# Truncation error in contact block reduction: identification from the spectrum

Contact block reduction computes the transmission $T$ of an open device from $M$ eigenstates of the same device with its leads removed. The removed leads are replaced by a closure: zero slope at the contacts (Neumann) or zero wavefunction just outside them (Dirichlet). An empty chain transmits perfectly, so any reflection $1-T$ computed for it is truncation error, and its energy dependence reveals both settings.

## Signature of the closure

The omitted states act as a spurious scatterer at each contact. Interference between the two contacts produces fringes, whose positions are governed mainly by the chain length. The crest heights carry the information about truncation. For weak reflection at wavenumber $k\propto\sqrt{E}$:

- **Dirichlet:** the missing states act as a thin barrier of strength $s$, with crests near $(s/k)^2\propto 1/E$.
- **Neumann:** they add a length $\ell$ to the ratio of wavefunction to slope at the contact, with crests near $(k\ell)^2\propto E$.

The direction in which the crests grow therefore identifies the closure in panels (a) and (b).

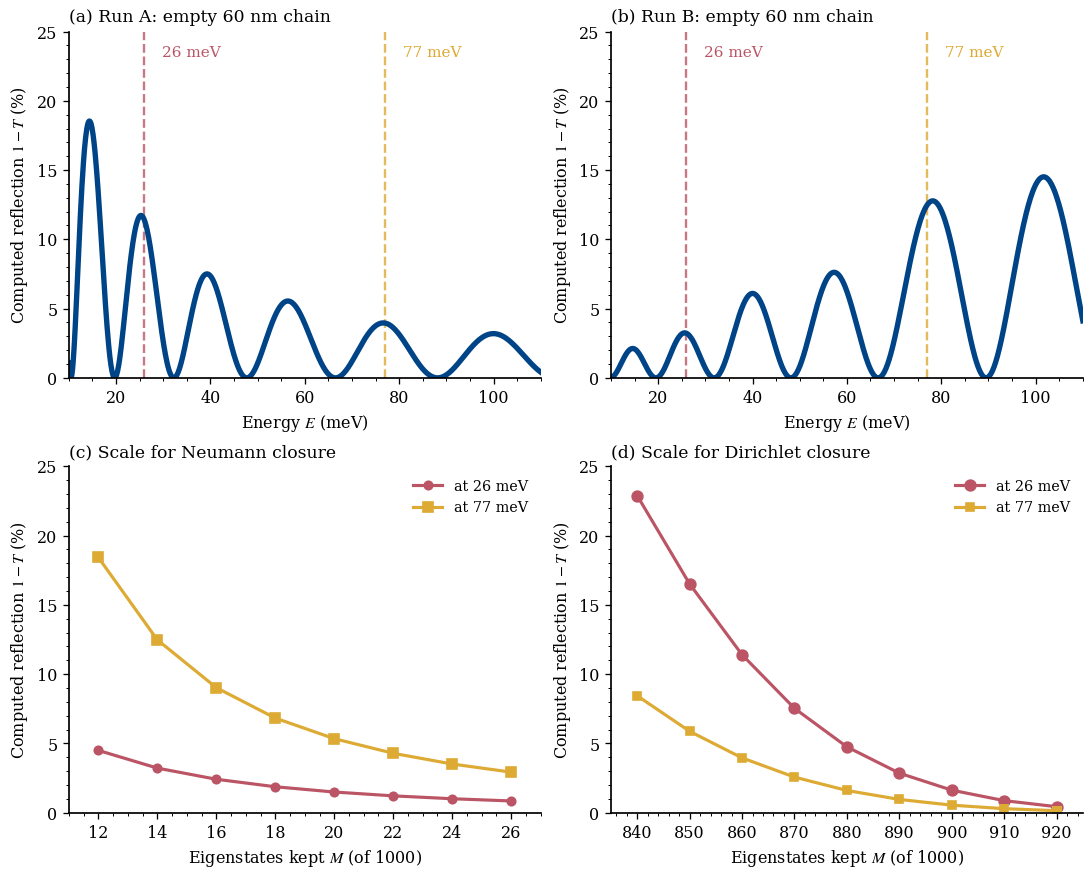

*Single-mode effective-mass chain of 1000 sites, 60 nm long. Runs A and B differ in closure and in $M$; the lower panels give the computed reflection at the two marked energies.*

## Determination of $M$

One energy is not enough. In Run B the curve crosses the 26 meV line at about 3%. On the red curves, this value corresponds to $M\approx14$ in (c), but also to $M$ just under 890 in (d). The yellow curves separate the two candidates: at 77 meV the first predicts about 12.5%, the second about 1%. The crossing in (b) agrees with the first, as does the rise of the crests.

Run A is read in the same way. Its crossing with the 26 meV line, carried to the red curve of (d), gives $M$; its crossing with the 77 meV line, carried to the yellow curve, must give the same $M$. Subtracting the result from 1000 gives the number of omitted states. They are a minority, and all lie at the top of the band, far above the energies plotted, yet they suffice to reflect nearly a fifth of the wave at the first crest of (a).

The reason is a cancellation. With Dirichlet closure, the physical signal at a contact is a small remainder, of order $ka$ for mesh spacing $a$, left when two numbers close to one are subtracted. A small missing contribution is therefore large by comparison, and most severe at low $k$. The scale in (d) consequently belongs to this mesh, $a=0.06$ nm, and must be recomputed for another. The scale in (c) is nearly independent of the mesh once it is fine, because $\ell\approx 2L/(\pi^2M)$ contains only the chain length $L$ and $M$.